\section*{Pseudo-SIC without linearity in the occupation}

The pseudo self-interaction correction (pseudo-SIC) takes the self-interaction potential of an orbital with occupation $p$ to be $p$ times that of the same orbital when full. I trace where this assumption enters, derive the term that it discards, and evaluate that term for a model of the Zn 3d, O 2p and Zn 4s levels of ZnO.

\subsection*{Premises}

I write formulas in Hartree atomic units and treat one spin channel at a time. The $\varphi_i$ are orthonormal atomic-like orbitals of fixed shape. For Kohn--Sham states $\psi_m$ with occupations $f_m$ between 0 and 1, the projected occupations are
\begin{equation}
p_i=\sum_m f_m\,|\langle\varphi_i|\psi_m\rangle|^2 ,\qquad 0\le p_i\le 1 .
\end{equation}
By $n_i$ I mean the spherical average of $|\varphi_i|^2$ about its nucleus, a fully spin-polarised density holding one electron. The functional is the local spin-density approximation with its correlation part set to zero, so that $V_{\rm Hxc}=V_{\rm H}+V_{\rm x}$ with
\begin{equation}
V_{\rm H}[n](\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' ,\qquad
V_{\rm x}[n](\mathbf r)=-\left(\frac{6\,n(\mathbf r)}{\pi}\right)^{1/3}.
\label{eq:pot}
\end{equation}
For each orbital I define
\begin{equation}
J_i=\langle\varphi_i|V_{\rm H}[n_i]|\varphi_i\rangle ,\qquad
X_i=-\langle\varphi_i|V_{\rm x}[n_i]|\varphi_i\rangle ,\qquad
C_i=J_i-X_i .
\end{equation}
Both $J_i$ and $X_i$ are positive, and I require $C_i>0$, which the model orbitals below satisfy. The Hartree energy of $n_i$ is $J_i/2$ and its exchange energy is $-3X_i/4$.

The Perdew--Zunger correction subtracts the Hartree and exchange-correlation energy of each orbital density. In its atomic form I take that density to be $p_in_i$ and scale the subtraction by a fixed factor $\alpha$, with $0<\alpha\le1$. The corrective potential acting on $\varphi_i$ is then $-\alpha V_{\rm Hxc}[p_in_i]$.

\subsection*{Where the assumption enters}

Two steps lead from this potential to pseudo-SIC. The first is the assumption under study,
\begin{equation}
V_{\rm Hxc}[p_in_i]\;\longrightarrow\;p_i\,V_{\rm Hxc}[n_i].
\label{eq:assume}
\end{equation}
The second replaces the orbital-dependent local potentials by one operator of separable form,
\begin{equation}
\hat v^{\rm lin}=-\alpha\sum_i p_i\,\frac{|\gamma_i\rangle\langle\gamma_i|}{C_i},
\qquad \gamma_i=V_{\rm Hxc}[n_i]\,\varphi_i .
\label{eq:sep}
\end{equation}
Since $\langle\gamma_i|\varphi_i\rangle=C_i$, the $i$th term turns $\varphi_i$ into $-\alpha p_i\gamma_i$, which is what the linearised local potential does. The second step therefore leaves the level shift as the first step made it:
\begin{equation}
\Delta_i^{\rm lin}=-\alpha\,p_i\,\langle\varphi_i|V_{\rm Hxc}[n_i]|\varphi_i\rangle=-\alpha\,p_i\,C_i .
\label{eq:lin}
\end{equation}

To pass from levels to bands I let the band states lie in the span of the $\varphi_i$. I also take the matrix elements of $V_{\rm H}[n_i]$ and $V_{\rm x}[n_i]$ between $\varphi_i$ and any other $\varphi_j$ to vanish. On one site, with one shell for each angular momentum, this follows from spherical symmetry; between sites it is a premise. The operator is then diagonal in the $\varphi_i$, and first-order perturbation theory at frozen occupations gives, for level shifts $\Delta_i$,
\begin{equation}
\Delta\varepsilon_m=\sum_i w_{mi}\,\Delta_i ,\qquad w_{mi}=|\langle\varphi_i|\psi_m\rangle|^2 .
\label{eq:band}
\end{equation}
A band built from full orbitals drops by $\alpha C_i$, a band built from orbitals with $p_i=0$ stays, and the gap opens by the difference of the two edge shifts. An empty band does move if its orbitals also contribute to filled states, because they then have $p_i>0$.

For DFT+U with a diagonal occupation matrix, the energy and its derivative are
\begin{equation}
E_U=\frac U2\sum_i p_i(1-p_i),\qquad \Delta_i^U=U\left(\tfrac12-p_i\right).
\label{eq:U}
\end{equation}
This lowers a full level and raises an empty one by the same amount $U/2$. With the choice $U=\alpha C_i$ the shifts \eqref{eq:lin} and \eqref{eq:U} are parallel straight lines in $p_i$, and the DFT+U line lies higher by $U/2$. The offset acts on the corrected shell, so it moves that shell against the others.

\subsection*{The discarded term}

I suppress the orbital index where one orbital is meant. By \eqref{eq:pot} the Hartree potential scales as $p$ and the exchange potential as $p^{1/3}$, so
\begin{equation}
V_{\rm Hxc}[pn]=p\,V_{\rm Hxc}[n]+\left(p^{1/3}-p\right)V_{\rm x}[n].
\end{equation}
The whole error of \eqref{eq:assume} thus lies in exchange. Taking the expectation value and multiplying by $-\alpha$, I obtain
\begin{equation}
\Delta(p)=-\alpha\left(pJ-p^{1/3}X\right)=\Delta^{\rm lin}+\delta ,\qquad
\delta(p)=\alpha X\left(p^{1/3}-p\right).
\label{eq:delta}
\end{equation}
Under my premises $\delta$ is the complete correction to the first-order level shift. As a check, $\Delta(p)$ is the derivative of the scaled Perdew--Zunger energy of the density $pn$,
\begin{equation}
E(p)=-\alpha\left(\tfrac12p^2J-\tfrac34p^{4/3}X\right).
\end{equation}
The integral of $\Delta^{\rm lin}$ from $p=0$ to $p=1$ is $-\alpha C/2$, which lies below $E(1)$ by $\alpha X/4$, and the integral of $\delta$ supplies this difference.

The correction vanishes at $p=0$ and $p=1$ and is positive between them. The linearisation is therefore the chord of the curve $\Delta(p)$, and it places every fractionally occupied level too low. Setting $d\delta/dp=0$ locates the largest error:
\begin{equation}
p_{\max}=3^{-3/2}=0.192,\qquad \delta(p_{\max})=\frac{2}{3\sqrt3}\,\alpha X=0.385\,\alpha X .
\end{equation}
The two ends of the interval behave differently. For a nearly full orbital with hole fraction $q=1-p$,
\begin{equation}
\delta=\alpha X\left(\tfrac23\,q-\tfrac19\,q^2+O(q^3)\right),
\label{eq:hole}
\end{equation}
so the first correction is linear in $q$. For a nearly empty orbital the leading term is $\alpha Xp^{1/3}$, which has infinite slope at $p=0$ and no Taylor expansion there.

Relative to the shift that is kept, the correction is
\begin{equation}
\frac{\delta}{|\Delta^{\rm lin}|}=\frac XC\left(p^{-2/3}-1\right),
\label{eq:rel}
\end{equation}
independent of $\alpha$. This ratio equals one at
\begin{equation}
p_0=\left(X/J\right)^{3/2},
\label{eq:p0}
\end{equation}
and $p_0<1$ because $C>0$. For $0<p<p_0$ the self-exchange outweighs the self-repulsion, and removing both raises the level where \eqref{eq:lin} lowers it.

\subsection*{Restoring the term in separable form}

If I built a single projector from $V_{\rm Hxc}[pn]$ in the manner of \eqref{eq:sep}, its denominator would be $pJ-p^{1/3}X$, which vanishes at $p_0$. Its numerator would not vanish there: for an exponentially decaying orbital $V_{\rm H}$ falls as $1/r$ and $V_{\rm x}$ falls exponentially, so they cannot cancel everywhere. That operator would have a pole at $p_0$. The assumption \eqref{eq:assume} thus has a second role, which is to keep the denominator in \eqref{eq:sep} independent of the occupation.

I avoid the pole by keeping \eqref{eq:sep} and adding a second projector for each orbital,
\begin{equation}
\delta\hat v=\alpha\sum_i\left(p_i^{1/3}-p_i\right)\frac{|\chi_i\rangle\langle\chi_i|}{X_i},
\qquad \chi_i=V_{\rm x}[n_i]\,\varphi_i .
\end{equation}
Because $\langle\chi_i|\varphi_i\rangle=-X_i$, the sum $\hat v^{\rm lin}+\delta\hat v$ acts on $\varphi_i$ as $-\alpha V_{\rm Hxc}[p_in_i]$ does, and it reproduces \eqref{eq:delta}. The operator $\delta\hat v$ is positive semidefinite, so by the min--max theorem it lowers no eigenvalue at fixed occupations. Its effect on a gap is the difference of two non-negative edge shifts and can have either sign.

\subsection*{Consequence for the comparison with DFT+U}

In \eqref{eq:U} the one parameter $U$ is both the drop of the shift from $p=0$ to $p=1$ and the magnitude of its slope. For the curve \eqref{eq:delta} the drop remains $\alpha C$, while the slope gives
\begin{equation}
U_{\rm eff}(p)=-\frac{d\Delta}{dp}=\alpha\left(J-\frac{X}{3p^{2/3}}\right),\qquad
U_{\rm eff}(1)=\alpha\left(C+\tfrac23X\right).
\label{eq:slope}
\end{equation}
No single $U$ matches both the drop and the slope at a full shell. The statement that pseudo-SIC and DFT+U differ by a constant on each shell is therefore a product of the linearisation. At $p=1$ the linearised shift is correct, but its response to a change of occupation is too small by $2\alpha X/3$.

\subsection*{A model of ZnO}

I assume nodeless Slater orbitals with radial part proportional to $r^{\nu-1}e^{-\zeta r}$, where $\nu$ is the principal quantum number. With $x=2\zeta r$, the radial probability and the density are
\begin{equation}
P(x)=\frac{x^{2\nu}e^{-x}}{(2\nu)!},\qquad n=\frac{(2\zeta)^3P(x)}{4\pi x^2}.
\end{equation}
Two spherical shells of charge interact as the inverse of the larger radius, and the charge within $x$ is $1-e^{-x}\sum_{k=0}^{2\nu}x^k/k!$. Integrating term by term gives
\begin{equation}
J=4\zeta\int_0^\infty\frac{P(x)}{x}\int_0^xP(y)\,dy\,dx
=\frac{2\zeta}{\nu}\left[1-\sum_{k=0}^{2\nu}\binom{2\nu-1+k}{k}2^{-2\nu-k}\right].
\end{equation}
The terms with $k<2\nu$ add up to $1/2$, which leaves
\begin{equation}
J=\frac{\zeta}{\nu}\left[1-2^{-4\nu}\binom{4\nu}{2\nu}\right].
\label{eq:J}
\end{equation}
The exchange integral is a gamma function. With $\sigma=(8\nu+1)/3$,
\begin{equation}
X=2\zeta\left(\frac{3}{2\pi^2}\right)^{1/3}\int_0^\infty\frac{P^{4/3}}{x^{2/3}}\,dx
=2\zeta\left(\frac{3}{2\pi^2}\right)^{1/3}\frac{\Gamma(\sigma)\,(3/4)^\sigma}{[(2\nu)!]^{4/3}} .
\label{eq:X}
\end{equation}
Both $J$ and $X$ are proportional to $\zeta$, so the relative error \eqref{eq:rel} and the threshold \eqref{eq:p0} do not depend on the exponent.

I assume exponents of 4, 2 and 1.5 inverse bohr for Zn 3d, O 2p and Zn 4s, and I assume $\alpha=0.5$. Per formula unit and spin, the model has nine orbitals and eight filled bands. With equal occupations within each shell, electron counting requires
\begin{equation}
5p_{3d}+3p_{2p}+p_{4s}=8 .
\label{eq:count}
\end{equation}
I assume $p_{3d}=0.98$ and $p_{2p}=0.9$, which fixes $p_{4s}=0.40$. For the band edges I assume a valence state with weight $w=0.8$ on O 2p and the rest on Zn 3d, and a conduction state of pure Zn 4s character. All shifts below are results of this model.

\subsection*{Size of the correction}

Equations \eqref{eq:J}, \eqref{eq:X}, \eqref{eq:lin} and \eqref{eq:delta} give the following values, with energies in eV.

\begin{center}
\begin{tabular}{lrrr}
 & Zn 3d & O 2p & Zn 4s\\
\hline
$J$ & $28.10$ & $19.77$ & $8.20$\\
$X$ & $16.28$ & $11.28$ & $4.83$\\
$C$ & $11.82$ & $8.49$ & $3.37$\\
$p_0$ & $0.441$ & $0.431$ & $0.452$\\
$\Delta^{\rm lin}$ & $-5.79$ & $-3.82$ & $-0.67$\\
$\delta$ & $0.11$ & $0.37$ & $0.81$\\
$\Delta$ & $-5.68$ & $-3.45$ & $0.14$\\
\hline
\end{tabular}
\end{center}

The correction is 1.9\% of the linear shift for Zn 3d and 9.7\% for O 2p. The first term of \eqref{eq:hole} gives 0.11 eV and 0.38 eV, each within two percent of the full $\delta$. The linearised potential lowers Zn 3d relative to O 2p by 1.97 eV, and the correction adds 0.26 eV to this. For Zn 4s the occupation lies below $p_0$, so the correction exceeds the linear shift and reverses its sign.

For the 3d shell, matching the drop gives $U=\alpha C=5.91$ eV, with which DFT+U shifts the level by $-2.84$ eV against the pseudo-SIC value of $-5.79$ eV. Matching the slope \eqref{eq:slope} at the full shell instead gives 11.34 eV, larger by a factor of 1.92.

The linearisation \eqref{eq:assume} replaces the curve $\Delta(p)$ of \eqref{eq:delta} by its chord, as the figure shows for Zn 3d with $\zeta=4$ inverse bohr and $\alpha=0.5$. The full shift meets the chord only at $p=0$ and $p=1$, and it is positive for $0<p<p_0=0.441$, where pseudo-SIC lowers the level. The DFT+U line with $U=\alpha C$ runs parallel to the chord, while the tangent at the full shell is steeper, so no single $U$ matches both the drop and the slope.

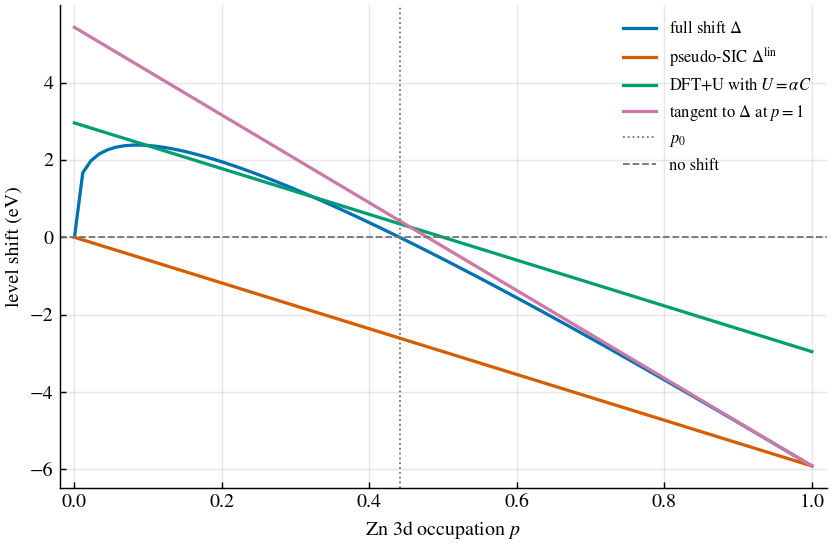

By \eqref{eq:band}, the linearised potential opens the gap by
\begin{equation}
G^{\rm lin}=\Delta^{\rm lin}_{4s}-w\,\Delta^{\rm lin}_{2p}-(1-w)\,\Delta^{\rm lin}_{3d}=3.54\ \text{eV},
\end{equation}
and the correction to this opening is
\begin{equation}
\delta G=\delta_{4s}-w\,\delta_{2p}-(1-w)\,\delta_{3d}=0.50\ \text{eV}.
\label{eq:dG}
\end{equation}
This is 14\% of $G^{\rm lin}$. On the scale of the measured gap of ZnO, 3.44 eV (compiled value, Miglio 2020), it amounts to a fraction 0.14.

To see how \eqref{eq:dG} depends on the assumed occupations, I multiply both hole fractions by a factor $\lambda$. By \eqref{eq:count} the 4s occupation is multiplied by the same factor. I hold the edge weights fixed and list the upward correction of each edge in eV.

\begin{center}
\begin{tabular}{rrrrr}
$\lambda$ & $p_{4s}$ & conduction edge & valence edge & $\delta G$\\
\hline
0.01 & 0.004 & 0.374 & 0.003 & 0.370\\
0.1 & 0.040 & 0.729 & 0.032 & 0.697\\
0.5 & 0.200 & 0.929 & 0.160 & 0.769\\
1 & 0.400 & 0.813 & 0.317 & 0.496\\
1.5 & 0.600 & 0.588 & 0.471 & 0.116\\
\hline
\end{tabular}
\end{center}

The two edge corrections cancel at $\lambda=1.64$, where $p_{4s}=0.66$. Towards the ionic limit $\lambda\to0$, the valence correction vanishes as $\lambda$ and the conduction correction as $\lambda^{1/3}$, so $\delta G$ approaches zero from above as $\alpha X_{4s}\,p_{4s}^{1/3}$. At $\lambda=0.1$ the error in the gap is larger than at $\lambda=1$, although every occupation is closer to an integer. In each row of the table the larger of the two edge corrections comes from the partly occupied Zn 4s orbital that forms the empty band edge.